# Growth of silicon from SiD₄ on a model Si(100) surface at 600 °C

## Problem

A silicon film grows from pure SiD₄ on a (100) surface at 600 °C. The gas is ideal and has the temperature of the wafer. The surface obeys the following model.

1. The surface has $N_s$ sites per area, one for each surface atom. A site is either free or holds one D atom. The fraction $\theta$ of occupied sites is the coverage, and the D atoms are distributed at random.
2. Adsorption needs two neighbouring free sites. Molecules stick at the rate $S_0F(1-\theta)^2$ per area, where $F$ is the flux of molecules onto the surface and $S_0$ is the sticking probability on a surface free of D.
3. Each adsorbed molecule quickly passes all four D atoms to surface sites. Its Si atom joins the crystal and offers a new site in place of the one that it covers, so $N_s$ stays constant.
4. Deuterium leaves by a first-order process. The loss, counted in D atoms per area and time, is $kN_s\theta$. Desorbed deuterium does not return.

**Data**

| Quantity | Value | Status |
|---|---|---|
| Zero of the Celsius scale | 273.15 K | given |
| Temperature of wafer and gas, $T$ | 873.15 K | given |
| Pressure, $p$ | 0.5 Pa | given |
| Mass of SiD₄, $m_\mathrm{D}$ | 36.14 amu | given |
| Mass of SiH₄, $m_\mathrm{H}$ | 32.12 amu | given |
| Duration of steady growth, $t_g$ | 600 s | given |
| Edge of the cubic cell, $a_c$ | 0.54 nm | assumed |
| Sticking probability, $S_0$, for both gases | 0.001 | assumed |
| Desorption constant of D, $k_\mathrm{D}$ | 2 s⁻¹ | assumed |
| Desorption constant of H, $k_\mathrm{H}$ | 3 s⁻¹ | assumed |

The crystal has the diamond structure, with eight atoms per cubic cell and two atoms per area $a_c^2$ in a (100) plane.

**Questions**

(a) Derive the steady free-site fraction and the growth rate $R$ in Si atoms per area and time.

(b) Calculate the coverage, $R$ and the film thickness grown in the time $t_g$.

(c) The gas reaches an initially clean surface. Find an upper bound for the distance of the coverage from its steady value after 1 s.

(d) Derive the reaction order in pressure and the sensitivity of $R$ to $k$. Evaluate both.

(e) SiH₄ at the same pressure and temperature follows the same model, with $m_\mathrm{H}$ and $k_\mathrm{H}$. Compare the growth rates, and find the SiD₄ pressure that restores the SiH₄ rate.

## Solution

### (a) Steady state and growth rate

Each adsorption event supplies four D atoms. The balance of D atoms per area is therefore

$$N_s\frac{d\theta}{dt}=4S_0F(1-\theta)^2-kN_s\theta .$$

Define the dimensionless ratio

$$a=\frac{4S_0F}{kN_s}.$$

In the steady state the left side vanishes, and division by $kN_s$ gives

$$a(1-\theta)^2=\theta .$$

With $x=1-\theta$ this becomes $ax^2+x-1=0$. The product of the two roots is $-1/a<0$, so one root is positive and the other negative. A fraction of free sites cannot be negative, hence

$$x=1-\theta=\frac{\sqrt{1+4a}-1}{2a}.$$

Each adsorbed molecule adds one Si atom to the crystal. The growth rate is

$$R=S_0F(1-\theta)^2=\frac{kN_s\theta}{4}.$$

The second form follows from the steady balance. It shows that $R$ stays below $kN_s/4$, since $\theta<1$.

The limits follow from the same formula. For $a\to0$, $x\to1$ and $R/(S_0F)\to1$: the supply of molecules sets the rate. For $a\to\infty$, $\theta\to1$ and $R\to kN_s/4$: desorption sets the rate.

### (b) Numerical values for SiD₄

**Flux.** The number density of the gas is $p/(k_BT)$. With the Maxwell distribution of the velocity component $v$ towards the surface,

$$F=\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv=\frac{p}{\sqrt{2\pi mk_BT}} .$$

The inputs in SI units are

- $m_\mathrm{D}$ = 6.001 × 10⁻²⁶ kg
- $k_BT$ = 1.206 × 10⁻²⁰ J

Since √(kg J) = kg m s⁻¹ and Pa = kg m⁻¹ s⁻², the quotient has the unit m⁻² s⁻¹:

$F_\mathrm{D}$ = 7.416 × 10²¹ m⁻² s⁻¹ = 7.416 × 10¹⁷ cm⁻² s⁻¹.

**Site density.** The (100) plane gives

$$N_s=\frac{2}{a_c^2},$$

so $N_s$ = 6.859 × 10¹⁴ cm⁻².

**Ratio of supply to desorption.** The two rates in $a$ are

- $4S_0F_\mathrm{D}$ = 2.966 × 10¹⁵ cm⁻² s⁻¹
- $k_\mathrm{D}N_s$ = 1.372 × 10¹⁵ cm⁻² s⁻¹

Their units cancel, and $a_\mathrm{D}$ = 2.163.

**Coverage.** The formula of part (a) gives

- $1-\theta_\mathrm{D}$ = 0.487
- $\theta_\mathrm{D}$ = 0.513

**Growth rate.** Multiplication of $S_0F_\mathrm{D}$ by $(1-\theta_\mathrm{D})^2$ gives

$R_\mathrm{D}$ = 1.76 × 10¹⁴ cm⁻² s⁻¹.

The desorption form $k_\mathrm{D}N_s\theta_\mathrm{D}/4$ gives 1.76 × 10¹⁴ cm⁻² s⁻¹, in agreement.

**Thickness.** The crystal contains $n=8/a_c^3$ atoms per volume, which is 5.08 × 10²² cm⁻³. The film surface advances at the speed

$$u=\frac{R}{n}=\frac{Ra_c^3}{8}.$$

Thus $u_\mathrm{D}$ = 0.0346 nm s⁻¹. In 600 s of steady growth the thickness is 20.8 nm.

### (c) Approach to the steady state

Let $\theta_\infty$ be the steady coverage and $\delta=\theta_\infty-\theta$. Then $1-\theta=x+\delta$. Insertion in the balance, with $ax^2=\theta_\infty$, gives

$$\frac{d\delta}{dt}=-k\left[(1+2ax)\delta+a\delta^2\right].$$

The solution for $x$ implies $1+2ax=\sqrt{1+4a}$. On a clean surface $\delta(0)=\theta_\infty>0$, and $\delta$ stays positive as it falls. The quadratic term then speeds up the decay, so

$$0<\delta(t)\le\theta_\infty e^{-\Gamma t},\qquad \Gamma=k\sqrt{1+4a}.$$

For SiD₄, $\Gamma$ = 6.21 s⁻¹. After 1 s the coverage lies below its steady value by at most 0.00103.

### (d) Reaction order and sensitivity to desorption

The logarithm of $a(1-\theta)^2=\theta$ is $\ln a=\ln\theta-2\ln(1-\theta)$. Differentiation gives

$$d\ln a=\left(\frac1\theta+\frac{2}{1-\theta}\right)d\theta=\frac{1+\theta}{1-\theta}\,d\ln\theta .$$

At fixed $k$ and $T$, $R\propto\theta$ and $a\propto F\propto p$. The reaction order is

$$\left(\frac{\partial\ln R}{\partial\ln p}\right)_{k}=\frac{1-\theta}{1+\theta}.$$

At fixed $F$, $R\propto k\theta$ and $a\propto1/k$. Therefore

$$\left(\frac{\partial\ln R}{\partial\ln k}\right)_{F}=1-\frac{1-\theta}{1+\theta}=\frac{2\theta}{1+\theta}.$$

The two sensitivities add up to 1. For SiD₄ the reaction order is 0.322 and the sensitivity to $k$ is 0.678. In this state a small relative change of $k_\mathrm{D}$ alters the growth rate more than an equal relative change of pressure.

### (e) Comparison with SiH₄

The lighter molecule has the larger flux at equal $p$ and $T$, because $F\propto m^{-1/2}$. The steps of part (b), with $m_\mathrm{H}$ and $k_\mathrm{H}$, give:

| Quantity | SiD₄ | SiH₄ |
|---|---|---|
| $F$ (cm⁻² s⁻¹) | 7.42 × 10¹⁷ | 7.87 × 10¹⁷ |
| $a$ | 2.16 | 1.53 |
| $\theta$ | 0.513 | 0.455 |
| $R$ (cm⁻² s⁻¹) | 1.76 × 10¹⁴ | 2.34 × 10¹⁴ |
| $u$ (nm s⁻¹) | 0.0346 | 0.0460 |

The ratio of the growth rates is $R_\mathrm{D}/R_\mathrm{H}$ = 0.752.

To separate the causes, change the flux first and the desorption constant second:

$$\frac{R_\mathrm{D}}{R_\mathrm{H}}=\frac{R(F_\mathrm{D},k_\mathrm{H})}{R(F_\mathrm{H},k_\mathrm{H})}\cdot\frac{R(F_\mathrm{D},k_\mathrm{D})}{R(F_\mathrm{D},k_\mathrm{H})}.$$

The first factor is 0.978 and the second is 0.769. In this order of steps, the slower desorption causes the larger reduction.

**Pressure for equal growth rates.** Let $\theta_*$ be the D coverage at which SiD₄ reaches $R_\mathrm{H}$. The desorption form of the growth rate requires $k_\mathrm{D}N_s\theta_*=k_\mathrm{H}N_s\theta_\mathrm{H}$, hence

$$\theta_*=\frac{k_\mathrm{H}}{k_\mathrm{D}}\,\theta_\mathrm{H}.$$

This gives $\theta_*$ = 0.682. The value is below 1, so the required state exists. The steady balance then fixes the flux, and the flux formula gives the pressure:

$$F_*=\frac{k_\mathrm{D}N_s\theta_*}{4S_0(1-\theta_*)^2},\qquad p_*=F_*\sqrt{2\pi m_\mathrm{D}k_BT}.$$

The results are

- $F_*$ = 2.31 × 10¹⁸ cm⁻² s⁻¹
- $p_*$ = 1.56 Pa

The pressure must rise by the factor 3.12 to raise the growth rate by the factor 1.33. The first factor is larger because the reaction order $(1-\theta)/(1+\theta)$ is below 1 for every $\theta>0$, and it falls further as the coverage rises.

SiD₄ grows more slowly than SiH₄ at every pressure in the figure, which shows $R(p)$ for both gases at 600 °C with $a_c$ = 0.54 nm, $S_0$ = 0.001, $k_\mathrm{D}$ = 2 s⁻¹ and $k_\mathrm{H}$ = 3 s⁻¹. The horizontal line marks the SiH₄ rate at 0.5 Pa, which the flatter SiD₄ curve reaches only at $p_*$ = 1.56 Pa.

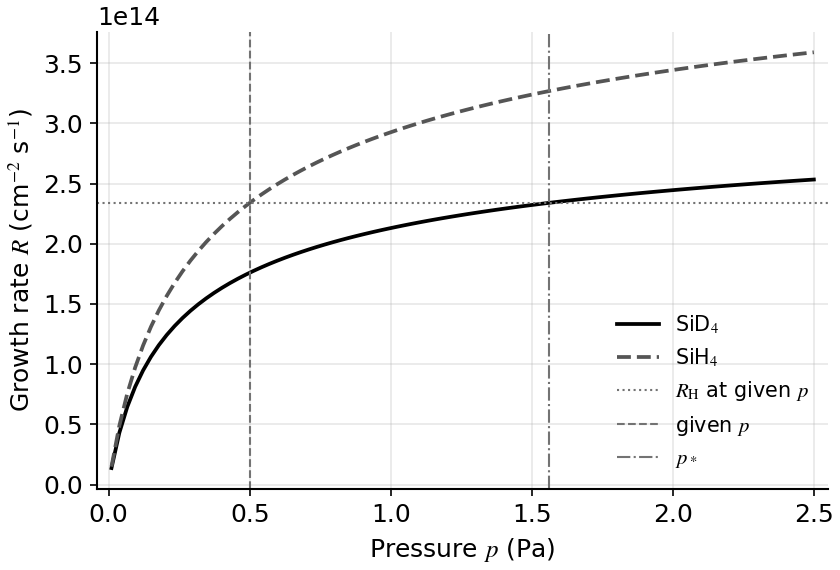

## Results

For the model with the assumed $a_c$, $S_0$, $k_\mathrm{D}$ and $k_\mathrm{H}$:

- **Steady SiD₄ growth:** $\theta_\mathrm{D}$ = 0.513, $R_\mathrm{D}$ = 1.76 × 10¹⁴ cm⁻² s⁻¹, and a thickness of 20.8 nm after 600 s.
- **Reaction order in pressure:** 0.322.
- **Growth rate relative to SiH₄:** 0.752 at equal pressure.
- **SiD₄ pressure for the SiH₄ growth rate:** 1.56 Pa.